# Appendix: Length distribution of nanowires with a random nucleation delay

## A.1 Premises and notation

An array of $N$ openings in a mask is exposed to the precursors from the time $t=0$ onward. A wire that starts late has less time to elongate than one that starts early, so a spread of starting times becomes a spread of lengths. The length distribution is derived here from four premises.

1. **Sites.** The openings are identical and are all empty at $t=0$. Each carries at most one wire, and a wire that has started is not lost.
2. **Nucleation.** An empty opening starts a wire during a short interval $dt$ with probability $dt/\tau$, up to terms of higher order in $dt$. The rate $1/\tau$ is constant, and the openings nucleate independently of one another.
3. **Elongation.** A wire starts at zero length and elongates at a constant speed $v$. This speed is the same for all wires and does not depend on their length, their starting time or their neighbours.
4. **Counting.** Length statistics at time $t$ refer to the wires present at that time. Empty openings are not counted as wires of zero length.

The starting time of a wire, called its delay, is denoted by $s$, and its length by $L$. The two parameters of the model define a length and a reduced time,

$$
\lambda=v\tau,\qquad x=\frac{t}{\tau},\qquad\text{so that}\qquad vt=\lambda x. \tag{A1}
$$

Angular brackets denote averages over the wires present. The standard deviation $\sigma$ and the skewness $\gamma$ are defined by

$$
\sigma^2=\big\langle (L-\langle L\rangle)^2\big\rangle,\qquad
\gamma=\frac{\big\langle (L-\langle L\rangle)^3\big\rangle}{\sigma^3}. \tag{A2}
$$

## A.2 Distribution of the delay

Let $S(t)$ be the probability that a given opening is still empty at time $t$. To be empty at $t+dt$, it has to be empty at $t$ and then fail to nucleate during $dt$. By premise 2, $S(t+dt)=S(t)(1-dt/\tau)$ to first order in $dt$. Taking $dt\to0$ and using $S(0)=1$ from premise 1 gives

$$
\frac{dS}{dt}=-\frac{S}{\tau},\qquad S(t)=e^{-t/\tau}. \tag{A3}
$$

The probability that the delay lies between $s$ and $s+ds$ is the decrease of $S$ over that interval. The density of the delay is therefore

$$
p(s)=-\frac{dS}{ds}=\frac{1}{\tau}\,e^{-s/\tau},\qquad s>0, \tag{A4}
$$

and its mean is $\tau$. An opening carries a wire at time $t$ if $s<t$. The probability of this event, called the yield, is

$$
Y=\int_0^t p(s)\,ds=1-e^{-x}. \tag{A5}
$$

Because the openings are independent, the number of wires is binomial, with mean $NY$ and variance $NY(1-Y)$. Premise 4 restricts the statistics to the event $s<t$. By the definition of conditional probability, the delays of the wires present have the density $p(s)/Y$ on $0<s<t$.

## A.3 From delays to lengths

By premise 3, a wire with delay $s<t$ has the length

$$
L=v(t-s), \tag{A6}
$$

which lies between $0$ and $vt$. The length decreases as the delay increases, so a wire is no longer than a chosen value $L$ if and only if its delay is at least $t-L/v$. The cumulative distribution of the lengths is thus

$$
F(L,t)=\frac{1}{Y}\int_{t-L/v}^{t}p(s)\,ds
=\frac{e^{-x}\left(e^{L/\lambda}-1\right)}{1-e^{-x}}
=\frac{e^{L/\lambda}-1}{e^{x}-1}. \tag{A7}
$$

It rises from $F=0$ at $L=0$ to $F=1$ at $L=vt$, which establishes the normalisation. Differentiating the middle form with respect to $L$, and restoring $v$, $\tau$ and $t$, gives the density of lengths:

$$
\boxed{\,f(L,t)=\frac{\exp\!\left[-\dfrac{vt-L}{v\tau}\right]}{v\tau\left[1-\exp(-t/\tau)\right]},\qquad 0<L<vt,\,} \tag{A8}
$$

with $f=0$ outside this interval.

The density increases with $L$ and is largest at the upper edge $L=vt$, which corresponds to the wires that started first, when the most openings were available. Within the interval, $\ln f$ is a linear function of $L$ with slope $1/\lambda$ at every time. The densities at the two edges are in the ratio $e^{x}$.

Equation (A8) can be checked against the conservation of wires. The expected number of wires per opening and per unit length is

$$
n(L,t)=Yf=\frac{1}{\lambda}\,e^{-(vt-L)/\lambda}.
$$

Wires move along the length axis at speed $v$ and enter at $L=0$ at the rate $p(t)$ per opening. For $0<L<vt$, the function $n$ must therefore obey

$$
\frac{\partial n}{\partial t}+v\,\frac{\partial n}{\partial L}=0,\qquad v\,n(0,t)=p(t). \tag{A9}
$$

The two derivatives are $\partial n/\partial t=-n/\tau$ and $v\,\partial n/\partial L=n/\tau$, and their sum vanishes. The boundary value is $v\,n(0,t)=e^{-x}/\tau$, which agrees with (A4). Since $n$ depends on $L$ and $t$ through the combination $vt-L$, the profile moves rigidly toward greater lengths while new wires extend its tail at $L=0$.

Solving $F=q$ in (A7) gives the length below which a fraction $q$ of the wires lies:

$$
L_q=\lambda\ln\!\left[1+q\left(e^{x}-1\right)\right]. \tag{A10}
$$

The median is the value for $q=1/2$.

## A.4 Mean, standard deviation and skewness

Introduce the reduced delay $u=s/\tau$. By (A6), $L=\lambda(x-u)$, and among the wires present $u$ has the density $e^{-u}/Y$ on $0<u<x$. Its moments follow from the integral

$$
Z(b)=\int_0^x e^{-bu}\,du=\frac{1-e^{-bx}}{b},\qquad b>0, \tag{A11}
$$

for which $Z(1)=Y$. The range of integration is finite and the integrand is smooth, so one may differentiate under the integral sign. Each derivative with respect to $b$ supplies a factor $-u$, whence $\langle u^j\rangle=(-1)^jZ^{(j)}(1)/Z(1)$. The cumulants of $u$ are defined by

$$
\kappa_j=(-1)^j\left.\frac{d^j\ln Z}{db^j}\right|_{b=1}. \tag{A12}
$$

Carrying out the derivatives of the logarithm gives

$$
\kappa_1=\langle u\rangle,\qquad
\kappa_2=\langle u^2\rangle-\langle u\rangle^2,\qquad
\kappa_3=\langle u^3\rangle-3\langle u^2\rangle\langle u\rangle+2\langle u\rangle^3 .
$$

These are the mean, the variance and the third central moment of $u$. From $\ln Z=\ln(1-e^{-bx})-\ln b$, successive differentiation yields

$$
\begin{aligned}
\frac{d\ln Z}{db}&=\frac{x}{e^{bx}-1}-\frac1b,\\
\frac{d^2\ln Z}{db^2}&=-\frac{x^2e^{bx}}{(e^{bx}-1)^2}+\frac1{b^2},\\
\frac{d^3\ln Z}{db^3}&=\frac{x^3e^{bx}(e^{bx}+1)}{(e^{bx}-1)^3}-\frac2{b^3}.
\end{aligned}
$$

Now set $b=1$ and apply the signs in (A12). With $y=x/2$, the identities $e^x-1=2e^{y}\sinh y$ and $e^x+1=2e^{y}\cosh y$ convert the second and third cumulants to hyperbolic form:

$$
\begin{aligned}
\kappa_1&=1-\frac{x}{e^x-1},\\
\kappa_2&=1-\frac{x^2e^x}{(e^x-1)^2}=1-\frac{y^2}{\sinh^2y},\\
\kappa_3&=2-\frac{x^3e^x(e^x+1)}{(e^x-1)^3}=2\left(1-\frac{y^3\cosh y}{\sinh^3y}\right).
\end{aligned} \tag{A13}
$$

The mean length is $\lambda(x-\kappa_1)$. Since $x+x/(e^x-1)=x/Y$, it takes the form

$$
\langle L\rangle=\lambda\left(\frac{x}{Y}-1\right)=\frac{vt}{Y}-v\tau. \tag{A14}
$$

As a check, the mean length per opening is $Y\langle L\rangle=vt-v\tau Y$. Its time derivative is $v-ve^{-x}=vY$, the elongation speed times the occupied fraction, as premise 3 requires.

The deviation of a length from the mean is $L-\langle L\rangle=-\lambda(u-\kappa_1)$. Its square averages to $\lambda^2\kappa_2$. Its cube retains the minus sign and averages to $-\lambda^3\kappa_3$. Inserting both in (A2) gives

$$
\sigma=v\tau\sqrt{1-\frac{y^2}{\sinh^2y}}, \tag{A15}
$$

$$
\gamma=-\frac{\kappa_3}{\kappa_2^{3/2}}
=-2\,\frac{1-y^3\cosh y/\sinh^3y}{\left(1-y^2/\sinh^2y\right)^{3/2}}. \tag{A16}
$$

The scale $\lambda$ cancels from the skewness and from the relative width $\sigma/\langle L\rangle$. Both are therefore functions of $t/\tau$ that do not depend on the elongation speed.

## A.5 Bounds at finite time

**The width increases and stays below $v\tau$.** The series $\sinh y/y=1+y^2/3!+y^4/5!+\dots$ has positive coefficients, so this ratio exceeds 1 and increases for $y>0$. Hence $y^2/\sinh^2y$ decreases from 1 toward 0. By (A15), $\sigma$ increases monotonically with time and satisfies $\sigma<v\tau$.

**The skewness is negative.** By (A16), $\gamma<0$ is equivalent to $\sinh^3y>y^3\cosh y$. Taking cube roots turns this into the statement that

$$
G(y)=\frac{\sinh y}{(\cosh y)^{1/3}}-y
$$

is positive. Put $w=(\cosh y)^{2/3}$, so that $\sinh^2y=w^3-1$. Then

$$
\frac{dG}{dy}=w-\frac{w^3-1}{3w^2}-1=\frac{(w-1)^2(2w+1)}{3w^2}. \tag{A17}
$$

For $y>0$ one has $w>1$, and the derivative is positive. Since $G(0)=0$, it follows that $G>0$, and so $\gamma<0$ at every $t>0$.

**The relative width has an upper bound.** Because $Y<1$, equation (A14) gives $\langle L\rangle>v(t-\tau)$. Together with $\sigma<v\tau$, this implies

$$
\frac{\sigma}{\langle L\rangle}<\frac{\tau}{t-\tau}\qquad (t>\tau). \tag{A18}
$$

A growth time $t\ge\tau(1+1/\varepsilon)$ is therefore sufficient to bring the relative width below a chosen value $\varepsilon$.

## A.6 Short times

For $x\to0$ the ratio $e^x$ of the densities at the two edges tends to 1, so the distribution becomes uniform on $0<L<vt$. To obtain the moments in this limit, write (A11) as $Z=x\,e^{-bx/2}\sinh(bx/2)/(bx/2)$ and expand the logarithm:

$$
\ln Z=\ln x-\frac{bx}{2}+\frac{(bx)^2}{24}-\frac{(bx)^4}{2880}+O(x^6).
$$

Equation (A12) then gives

$$
\kappa_1=\frac x2-\frac{x^2}{12}+O(x^4),\qquad
\kappa_2=\frac{x^2}{12}-\frac{x^4}{240}+O(x^6),\qquad
\kappa_3=\frac{x^4}{120}+O(x^6).
$$

To leading order in $t/\tau$, the statistics of the lengths are

$$
\langle L\rangle\simeq\frac{vt}{2},\qquad
\sigma\simeq\frac{vt}{\sqrt{12}},\qquad
\gamma\simeq-\frac{\sqrt3}{5}\,\frac{t}{\tau}. \tag{A19}
$$

The mean and the width both grow in proportion to time, and their ratio $\sigma/\langle L\rangle$ starts from $1/\sqrt3$.

## A.7 Long times

For $x\to\infty$, expand (A13) in powers of $e^{-x}$:

$$
\kappa_2=1-x^2e^{-x}+O(x^2e^{-2x}),\qquad
\kappa_3=2-x^3e^{-x}+O(x^3e^{-2x}).
$$

The binomial series gives $\kappa_2^{1/2}\simeq1-\tfrac12x^2e^{-x}$ and $\kappa_2^{-3/2}\simeq1+\tfrac32x^2e^{-x}$, and the geometric series gives $1/Y\simeq1+e^{-x}$. Substitution in (A14) to (A16) yields

$$
\begin{aligned}
\langle L\rangle/\lambda&=x-1+xe^{-x}+O(xe^{-2x}),\\
\sigma/\lambda&=1-\tfrac12x^2e^{-x}+O(x^4e^{-2x}),\\
\gamma&=-2+x^2(x-3)\,e^{-x}+O(x^5e^{-2x}).
\end{aligned} \tag{A20}
$$

Every term containing an exponential vanishes in the limit, so that

$$
\boxed{\,\langle L\rangle-v(t-\tau)\to0,\qquad \sigma\to v\tau,\qquad \gamma\to-2\qquad (t/\tau\to\infty).\,} \tag{A21}
$$

The same limits follow directly from the density. As $Y\to1$, the reduced delay acquires the density $e^{-u}$ on $u>0$, whose moments are $\langle u^j\rangle=j!$. Its variance is $2-1=1$ and its third central moment is $6-6+2=2$. The length $L=vt-\lambda u$ is this variable reflected, scaled by $\lambda$ and shifted. The scaling sets the standard deviation to $\lambda$, and the reflection changes the skewness from $2$ to $-2$.

The width saturates because two wires with delays $s_1$ and $s_2$ differ in length by $v(s_2-s_1)$ from the moment both exist. Further growth adds the same length to each. Once the openings have filled, the absolute spread is fixed and the relative width falls as $\tau/(t-\tau)$. By (A10), the median approaches $vt-\lambda\ln2$, which lies between the mean $vt-\lambda$ and the upper edge $vt$.

The corrections to $\sigma$ and $\gamma$ in (A20) decay more slowly than the empty fraction $1-Y=e^{-x}$. The openings still empty are those with $u>x$, and their contributions to the second and third moments of the limiting density are

$$
\int_x^\infty u^2e^{-u}\,du=(x^2+2x+2)\,e^{-x},\qquad
\int_x^\infty u^3e^{-u}\,du=(x^3+3x^2+6x+6)\,e^{-x}.
$$

The missing wires thus enter these moments with weights of order $x^2$ and $x^3$, which are the leading powers in (A20).

## A.8 Recovering the parameters

Equations (A5) and (A14) can be solved for the two parameters. Given the yield and the mean length at a known time,

$$
\tau=-\frac{t}{\ln(1-Y)},\qquad v=\frac{\langle L\rangle}{t/Y-\tau}. \tag{A22}
$$

In the long-time limit, (A21) gives $\langle L\rangle+\sigma\simeq vt$ and $\sigma\simeq v\tau$. The mean and the width then supply the estimates

$$
v_\infty=\frac{\langle L\rangle+\sigma}{t},\qquad
\tau_\infty=\frac{\sigma\,t}{\langle L\rangle+\sigma}. \tag{A23}
$$

The density (A8), the moments (A14) to (A16) and the inversion (A22) hold at every $t>0$ under premises 1 to 4. Equations (A21) and (A23) require in addition $t\gg\tau$, with the leading corrections fixed by (A20).

## A.9 Illustration: selective-area InAs wires on silicon

Consider a model of InAs wires growing from the vapour in $N=$ 10000 openings of an oxide mask on silicon, and let it obey premises 1 to 4. Take an assumed mean delay $\tau$ of 120 s and an assumed elongation speed $v$ of 0.5 nm/s. The numbers below belong to this model and are not measured properties of InAs on silicon. The length scale is $\lambda=$ 60 nm.

After a growth time of 600 s, the reduced time is $x=$ 5.0 and the yield (A5) is 0.9933. The expected number of empty openings is 67.4, with a standard deviation of 8.18. The lengths extend up to $vt=$ 300 nm. Their mean (A14) is 242 nm and their median (A10) is 259 nm. By (A7), 7.59 % of the wires are shorter than half of the upper edge. The standard deviation (A15) is 54.6 nm and the skewness (A16) is −1.50.

The table follows the same array through its growth.

| $t$ (s) | $t/\tau$ | $1-Y$ | $\langle L\rangle$ (nm) | $\sigma$ (nm) | $\sigma/\langle L\rangle$ | $\gamma$ |
|---|---|---|---|---|---|---|
| 60 | 0.5 | 0.607 | 16.2 | 8.61 | 0.530 | -0.173 |
| 120 | 1.0 | 0.368 | 34.9 | 16.9 | 0.484 | -0.345 |
| 300 | 2.5 | 0.0821 | 103 | 37.5 | 0.363 | -0.840 |
| 600 | 5.0 | 0.00674 | 242 | 54.6 | 0.226 | -1.503 |
| 1200 | 10.0 | 4.54 × 10⁻⁵ | 540 | 59.9 | 0.111 | -1.968 |
| 1800 | 15.0 | 3.06 × 10⁻⁷ | 840 | 60.0 | 0.0714 | -1.999 |

The yield, the width and the skewness approach their limits in that order. The yield reaches the fraction 0.99 of its limit at 553 s. The standard deviation reaches the same fraction of $v\tau$ at 972 s, and the skewness reaches that fraction of $-2$ at 1284 s.

How far do the width and the skewness lag behind the filling of the openings? The figure shows the yield (A5), the standard deviation (A15) and the skewness (A16) against the growth time for $\tau=$ 120 s, each divided by its long-time limit, with vertical lines at the three times just found. When the yield reaches 0.99, the width stands at only 0.89 of its limit and the skewness at 0.71, so an almost full array does not yet have the limiting length distribution.

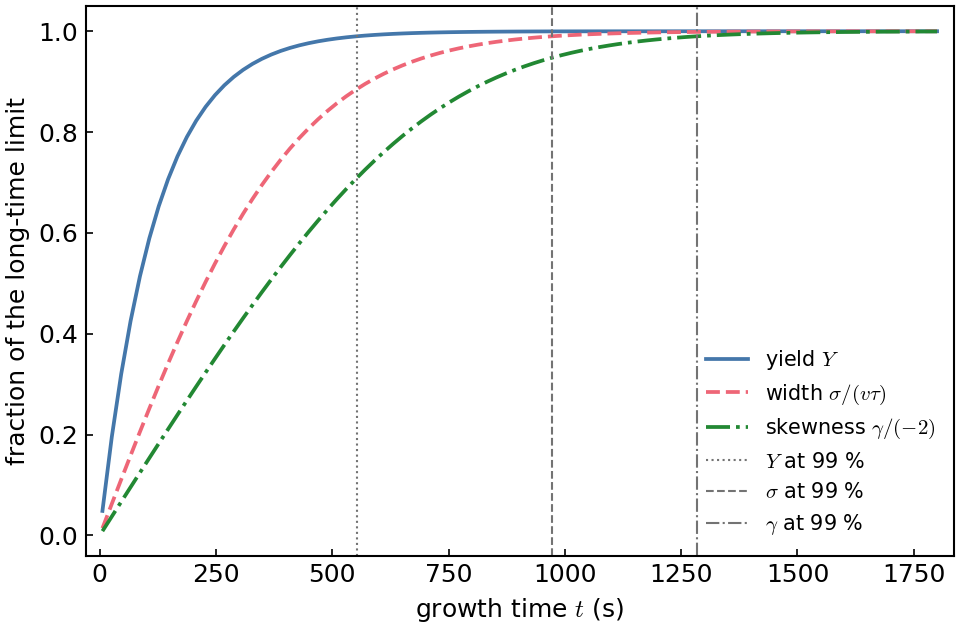

At 600 s the array has passed the first of these times but not the other two. The long-time estimates (A23) then give $\tau_\infty=$ 111 s and $v_\infty=$ 0.494 nm/s, both below the assumed values, whereas (A22) returns the assumed values. To bring the relative width below $\varepsilon=$ 0.05, the bound (A18) shows that a growth time of 2520 s is sufficient. The model wires then have a mean length of 1200 nm, a standard deviation of 60.0 nm and a skewness of -2.00.